## Appendix A. Jacobian terms for a pair distance and a bond angle

### A.1 General statement

Consider classical particles in the canonical ensemble at $\beta=1/k_BT$, with a potential energy $U$ that is invariant under translations and rotations. The coordinates are Cartesian and unconstrained, so the momenta integrate to a constant factor. The force on particle $i$ is $\mathbf f_i=-\nabla_iU$. A variable with probability density $p$ has the free-energy profile $F=-k_BT\ln p$. Additive constants in profiles are dropped, and with them the units inside logarithms.

In $d$ dimensions write $\mathbf r_{1,2}=\mathbf R\pm\tfrac12 r\,\mathbf e$, where $\mathbf e$ is the unit vector from 2 to 1. The volume element of the pair is $d^dR\;r^{d-1}dr\,d\Omega$. With $q$ the positions of the other particles relative to $\mathbf R$, define the pair distribution function and the potential of mean force by

$$g(r)\propto\int d\Omega\,dq\;e^{-\beta U},\qquad w(r)=-k_BT\ln g(r).$$

Then $p(r)\propto r^{d-1}g(r)$, and

$$F(r)=w(r)-(d-1)\,k_BT\ln r. \tag{A1}$$

A change of $r$ at fixed $\mathbf R$, $\mathbf e$ and $q$ moves the two particles by $\pm\tfrac12\mathbf e\,dr$, so $-\partial U/\partial r=\phi\equiv\tfrac12(\mathbf f_1-\mathbf f_2)\cdot\mathbf e$. Provided that $g$ may be differentiated under the integral sign,

$$-\frac{dw}{dr}=\langle\phi\rangle_r,\qquad -\frac{dF}{dr}=\langle\phi\rangle_r+\frac{(d-1)k_BT}{r}, \tag{A2}$$

where $\langle\cdot\rangle_r$ is the canonical mean conditional on $r$. A positive $\phi$ pushes the pair apart.

Now let two bonds from a central atom enclose the angle $\theta$. The directions of the second bond at this angle to the first form a sphere of dimension $d-2$ and radius $\sin\theta$, so the volume element contains $\sin^{d-2}\theta\,d\theta$. If $e^{-\beta w_\theta}$ is the integral of $e^{-\beta U}$ over the remaining coordinates, with the rest of the volume element, then

$$F_\theta(\theta)=w_\theta(\theta)-(d-2)\,k_BT\ln\sin\theta. \tag{A3}$$

From here on $d=3$, and the two Jacobian terms are $-2k_BT\ln r$ and $-k_BT\ln\sin\theta$.

### A.2 A three-site model

Three sites are the fewest that define a bond angle. Take one isolated H–O–H molecule as a model of water vapour in a dilute process gas. The hydrogen atoms are particles 1 and 2, their distances from the oxygen atom are $a$ and $b$, and $r$ is the H–H distance. The energy is

$$U=u(a)+u(b)+V(\theta),\qquad V=\tfrac12K(\cos\theta-x_0)^2,\qquad x_0=\cos\theta_0,$$

$$u(a)=-u_0\ln\!\left[1-\frac{(a-\ell)^2}{\delta^2}\right]\quad\text{for }|a-\ell|<\delta<\ell,$$

with $u$ infinite outside this interval. We take $u_0>k_BT$, so that $e^{-\beta u}$ is continuously differentiable and vanishes at both ends. The *stiff limit* means $\delta\to0$ in the configurational averages, with no constraint imposed on the momenta.

The assumed parameters are $\ell$ = 1 Å, $\theta_0$ = 105°, $K$ = 4 eV, $u_0$ = 0.25 eV, and $\delta$ = 0.1 Å or 0.01 Å. All numbers below belong to this classical model. We write $\varepsilon=k_BT/K$.

### A.3 The bending angle

After integration over the orientation of the molecule, the volume element is proportional to $a^2b^2\sin\theta\,da\,db\,d\theta$. The bond integrals factor out, so $w_\theta=V$ for every $\delta$, and

$$p(\theta)=\frac{\sin\theta}{N}\,e^{-\beta V(\theta)},\qquad F_\theta=V-k_BT\ln\sin\theta, \tag{A4}$$

which has the form (A3). In the variable $x=\cos\theta$ the density is a Gaussian cut off at $\pm1$, which gives

$$N=\sqrt{\frac{\pi\varepsilon}{2}}\left[\operatorname{erf}\frac{1-x_0}{\sqrt{2\varepsilon}}+\operatorname{erf}\frac{1+x_0}{\sqrt{2\varepsilon}}\right].$$

As a function of $x$, $F_\theta$ is convex and diverges at $x=\pm1$, so it has one minimum. Setting its derivative to zero gives

$$(x-x_0)(1-x^2)+\varepsilon x=0.$$

The left side changes sign between $x_0$ and 0. The Jacobian therefore moves the most probable angle from $\theta_0$ towards $\pi/2$. The root in question is the middle one of the cubic,

$$x_*=\frac{x_0}{3}+\frac{2M}{3}\sin\!\left[\frac13\arcsin\frac{x_0(18-9\varepsilon-2x_0^2)}{2M^3}\right],\qquad M=\sqrt{3+3\varepsilon+x_0^2}. \tag{A5}$$

### A.4 The H–H distance

The profiles $F(r)$ and $w(r)$ can be found separately, which checks (A1).

**The density of $r$.** In the stiff limit $r=2\ell\sin(\theta/2)$, so $\sin\theta\,d\theta=r\,dr/\ell^2$. With $r_0=2\ell\sin(\theta_0/2)$ the bending energy becomes

$$v(r)=\frac{K}{8\ell^4}\,(r^2-r_0^2)^2,$$

and (A4) turns into

$$p(r)=\frac{r}{N\ell^2}\,e^{-\beta v(r)},\qquad F(r)=v(r)-k_BT\ln r,\qquad 0<r<2\ell. \tag{A6}$$

**The pair distribution function.** Fix hydrogen atoms 1 and 2 on the $z$ axis at $+r/2$ and $-r/2$, and integrate over the position $(\rho,z)$ of the oxygen atom in cylindrical coordinates. From $a^2=\rho^2+(z-r/2)^2$ and $b^2=\rho^2+(z+r/2)^2$ follows

$$2\pi\rho\,d\rho\,dz=\frac{2\pi}{r}\,ab\,da\,db.$$

For $2\delta<r<2(\ell-\delta)$, every allowed pair $(a,b)$ satisfies the triangle inequalities $|a-b|<r<a+b$. The limits of integration are then independent of $r$:

$$g(r)\propto\frac1r\int_{\ell-\delta}^{\ell+\delta}\!da\int_{\ell-\delta}^{\ell+\delta}\!db\;ab\,e^{-\beta\tilde U(a,b,r)}. \tag{A7}$$

Here $\tilde U$ is $U$ with $\cos\theta=(a^2+b^2-r^2)/2ab$. In the stiff limit the weight concentrates at $a=b=\ell$, so $g\propto e^{-\beta v}/r$ and

$$w(r)=v(r)+k_BT\ln r. \tag{A8}$$

Subtracting (A8) from (A6) gives $F-w=-2k_BT\ln r$, as (A1) requires. The potential of mean force differs from the bending energy because the volume open to the oxygen atom is proportional to $1/r$.

The stationary points of both profiles solve $r^2(r^2-r_0^2)=\pm2\varepsilon\ell^4$, with the upper sign for $F$. The minima lie at

$$r_{F,w}^2=\tfrac12\left[r_0^2+\sqrt{r_0^4\pm8\varepsilon\ell^4}\right], \tag{A9}$$

provided that $r_F<2\ell$ and $8\varepsilon\ell^4<r_0^4$. The minimum of $w$ is a local one, since (A8) falls without bound as $r\to0$.

### A.5 The conditional mean force

To check (A2), we average the force itself. Moving the hydrogen atoms apart at fixed oxygen position changes $a$ at the rate

$$\gamma_a=\frac{r/2-z}{2a}=\frac{r^2+a^2-b^2}{4ar},$$

and $b$ at the rate $\gamma_b$ obtained by exchanging $a$ and $b$. The chain rule gives

$$\phi=-\partial_r\tilde U-\gamma_a\,\partial_a\tilde U-\gamma_b\,\partial_b\tilde U. \tag{A10}$$

Average this with the weight $ab\,e^{-\beta\tilde U}$, in the range of $r$ where (A7) holds. The weight vanishes at the limits, so an integration by parts in $a$ leaves no boundary term:

$$\langle\gamma_a\,\partial_a\tilde U\rangle_r=k_BT\left\langle\frac1a\,\partial_a(a\gamma_a)\right\rangle_r=\frac{k_BT}{2r}.$$

The term in $b$ gives the same, and hence

$$\langle\phi\rangle_r=-\langle\partial_r\tilde U\rangle_r-\frac{k_BT}{r}. \tag{A11}$$

This equals $k_BT\,d\ln g/dr$ from (A7), which confirms (A2) at finite $\delta$. The derivative $\partial_r\tilde U=-Kr(\cos\theta-x_0)/ab$ contains no bond potential and is continuous at $a=b=\ell$. In the stiff limit, therefore,

$$\langle\phi\rangle_r=-\frac{Kr\,(r^2-r_0^2)}{2\ell^4}-\frac{k_BT}{r}, \tag{A12}$$

which is $-dw/dr$ from (A8). The two bond terms of (A10) together contribute the attraction $-k_BT/r$, however small $\delta$ is.

### A.6 Numbers

At 300 K and 900 K the parameter $\varepsilon$ is 0.00646 and 0.0194. The table lists the minima from (A5) and (A9) in the stiff limit, with angle and distance converted by $r=2\ell\sin(\theta/2)$.

| Profile | $\theta$ (°), 300 K | $r$ (Å), 300 K | $\theta$ (°), 900 K | $r$ (Å), 900 K |
|---|---|---|---|---|
| $w_\theta=V$ | 105.00 | 1.5867 | 105.00 | 1.5867 |
| $F_\theta=V-k_BT\ln\sin\theta$ | 104.89 | 1.5856 | 104.69 | 1.5834 |
| $w=v+k_BT\ln r$ | 104.85 | 1.5851 | 104.54 | 1.5818 |
| $F=v-k_BT\ln r$ | 105.15 | 1.5883 | 105.45 | 1.5915 |

The most probable angle lies below $\theta_0$, while the most probable distance corresponds to an angle above $\theta_0$. Both describe the same ensemble; the two densities differ by the factor $d\theta/dr$.

The next table gives the forces at $r=r_0$ and 300 K, in meV/Å. For finite $\delta$, the mean force is a numerical quadrature of (A10) without the integration by parts, and $-dw/dr$ comes from the derivative of (A7). The last column adds $2k_BT/r_0$ = 32.59 meV/Å.

| $\delta$ (Å) | $\langle\phi\rangle_{r_0}$ | $-dw/dr$ | $-dF/dr$ |
|---|---|---|---|
| 0.1 | -17.49 | -17.49 | 15.10 |
| 0.01 | -16.34 | -16.34 | 16.25 |
| stiff limit | -16.29 | -16.29 | 16.29 |

The mean force equals $-dw/dr$ in each row. In the stiff limit the bending force vanishes at $r_0$, and the slopes of $w$ and $F$ there are equal and opposite.

Equations (A6) and (A8) add the term $k_BT\ln r$ to the bending energy with opposite signs, and the figure shows the effect in the stiff limit at 300 K, with $v$, $w$ and $F$ each set to zero at $r_0$ = 1.5867 Å. The two profiles cross there with opposite slopes, so their minima (A9) lie on opposite sides of the minimum of $v$: that of $w$ at $r_w$ = 1.5851 Å and that of $F$, the most probable distance, at $r_F$ = 1.5883 Å.

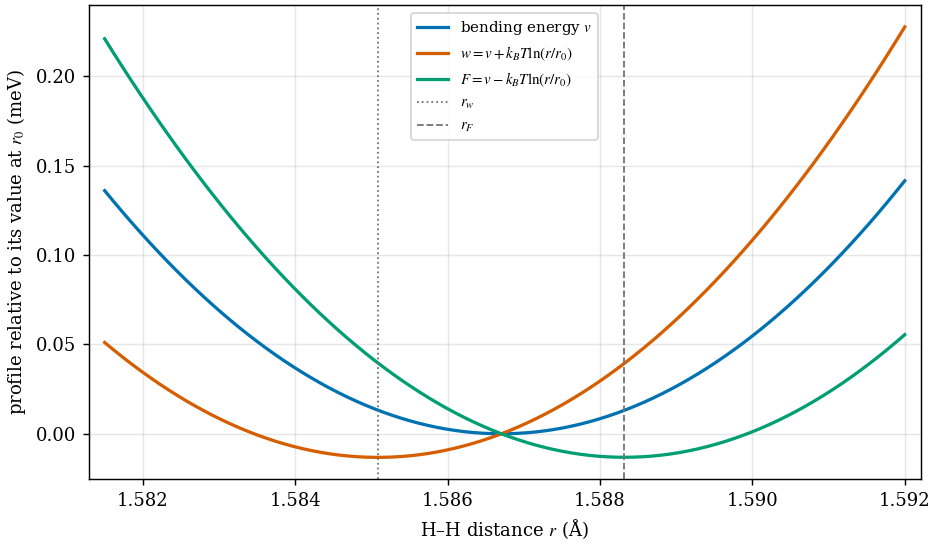

Finally, integrate $-\langle\phi\rangle_r$ from (A12) between $r_a$ = 1.5 Å and $r_b$ = 1.7 Å at 300 K. The result is $\Delta w$ = 36.7 meV, whereas (A6) gives $\Delta F$ = 30.3 meV. The difference $\Delta w-\Delta F$ is the Jacobian term $2k_BT\ln(r_b/r_a)$. Taking $e^{-\beta w}$ for the density of $r$ would make the ratio $p(r_b)/p(r_a)$ too small by the factor $(r_b/r_a)^2$ = 1.28, at any temperature.